Kisliuk uptake of a platinum precursor on oxygen-covered platinum

PROBLEM

A flat, oxygen-covered platinum surface receives a pulse of (methylcyclopentadienyl)trimethylplatinum, C₉H₁₆Pt. An arriving molecule can enter a weakly bound mobile state and hop from site to site until it either reacts or desorbs. Below, "molecule" means the platinum precursor and "mobile state" means the weakly bound state.

Given conditions
- molecular mass m = 319.3 amu
- gas temperature T = 573 K
- partial pressure at the surface p = 0.01 Pa, constant during the pulse

Assumed model parameters
- density of reaction sites Nₛ = 2 × 10¹⁴ cm⁻²
- trapping probability into the mobile state α = 0.2, the same over open and closed sites
- per visit to an open site: reaction probability a = 0.3, desorption probability b = 0.1
- per visit to a closed site: desorption probability b′ = 0.1

If neither reaction nor desorption occurs, the molecule hops on.

Model premises
- Each site takes one molecule and then stays closed for the rest of the pulse.
- The coverage θ is the closed fraction of the Nₛ sites, with θ = 0 at the start.
- Each visited site is open with probability 1 − θ, independently of earlier visits.
- Hopping is so fast that θ is constant during one molecule's search.
- Reaction products leave at once and close no further sites.

Find
(a) the sticking probability s(θ),
(b) the pulse time that gives θ = 0.95,
(c) the coverage after a pulse of 0.2 s,
(d) the time in (b) if K = 1 at the same initial sticking probability, where K is the dimensionless parameter defined in step 1.

SOLUTION

Step 1. Sticking probability

On one visit the molecule reacts with probability A = (1 − θ)a and desorbs with probability D = (1 − θ)b + θb′. It hops on with probability 1 − A − D. Summing over the number n of hops before reaction gives

s = α A Σₙ (1 − A − D)ⁿ = α A/(A + D), n = 0, 1, 2, …

Divide numerator and denominator by a + b and define

s₀ = αa/(a + b), K = b′/(a + b).

Then

s(θ) = s₀(1 − θ)/(1 + (K − 1)θ). (1)

The data give s₀ = 0.150 and K = 0.250. This answers (a).

Step 2. Integrated uptake

Let Φ be the number of molecules striking unit area per unit time. The site balance is

Nₛ dθ/dt = Φ s(θ).

With the reduced dose x = s₀Φt/Nₛ, which is dimensionless, equation (1) turns this into

dx/dθ = (1 + (K − 1)θ)/(1 − θ).

The numerator equals K − (K − 1)(1 − θ), so

dx/dθ = K/(1 − θ) − (K − 1).

Integration from θ = 0 at x = 0 gives

x = −K ln(1 − θ) − (K − 1)θ. (2)

For K = 1 this is x = −ln(1 − θ), or θ = 1 − exp(−x), the Langmuir uptake.

Step 3. Flux and time scale

For an ideal gas with a Maxwell velocity distribution, the Hertz–Knudsen law gives

Φ = p/√(2πmk_BT) = 6.16 × 10¹⁵ cm⁻² s⁻¹.

The time that corresponds to x = 1 is

τ = Nₛ/(s₀Φ) = (2 × 10¹⁴ cm⁻²)/(0.150 × 6.16 × 10¹⁵ cm⁻² s⁻¹) = 0.216 s.

Step 4. Time to the target coverage

Equation (2) at θ = 0.95 gives

x = −0.250 × ln(0.0500) + 0.750 × 0.95 = 1.461.

The pulse time is therefore

t = xτ = 1.461 × 0.216 s = 0.316 s.

This answers (b).

Step 5. Coverage after a given pulse

The pulse of 0.2 s has x = t/τ = 0.9240. To solve (2) for θ when 0 < K < 1, set u = 1 − θ and c = (1 − K)/K. Equation (2) becomes

ln u + cu = c − x/K.

Exponentiating and multiplying by c gives

cu exp(cu) = c exp(c − x/K).

The right-hand side is positive, so the principal branch W of the Lambert function, defined by W(z) exp(W(z)) = z, yields

θ = 1 − W(c exp(c − x/K))/c. (3)

Here c = 3, and (3) gives θ = 0.758. This answers (c). The surface has then taken up Nₛθ = 1.52 × 10¹⁴ molecules per cm².

Step 6. Comparison with Langmuir uptake

At the same s₀ and Φ, the time scale τ is unchanged. Setting K = 1 in (2) gives

t_L = −τ ln(1 − θ) = 0.648 s

for θ = 0.95. This answers (d). Subtracting the two uptake times gives

t_L − t = τ(1 − K)[−ln(1 − θ) − θ].

The bracket equals θ²/2 + θ³/3 + …, which is positive for 0 < θ < 1. Hence K < 1 shortens the pulse needed for any such coverage. In this model the ratio t/t_L is 0.488 at the target coverage.

The pulse time t is varied in the plot of the coverage θ for K = 0.250 and K = 1, with s₀ = 0.150, p = 0.01 Pa and T = 573 K held fixed. Both curves start with the same slope, but the one for K = 0.250 then runs above the Langmuir curve and reaches the target coverage θ = 0.95 earlier.

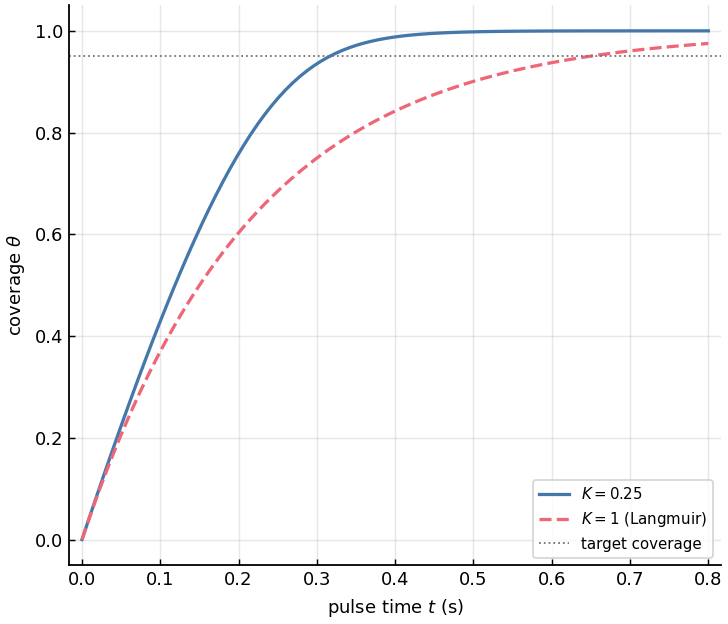

RESULT

(a) s(θ) follows (1) with s₀ = 0.150 and K = 0.250.
(b) t = 0.316 s.
(c) θ = 0.758.
(d) t_L = 0.648 s.

These values belong to the model with the assumed parameters listed above.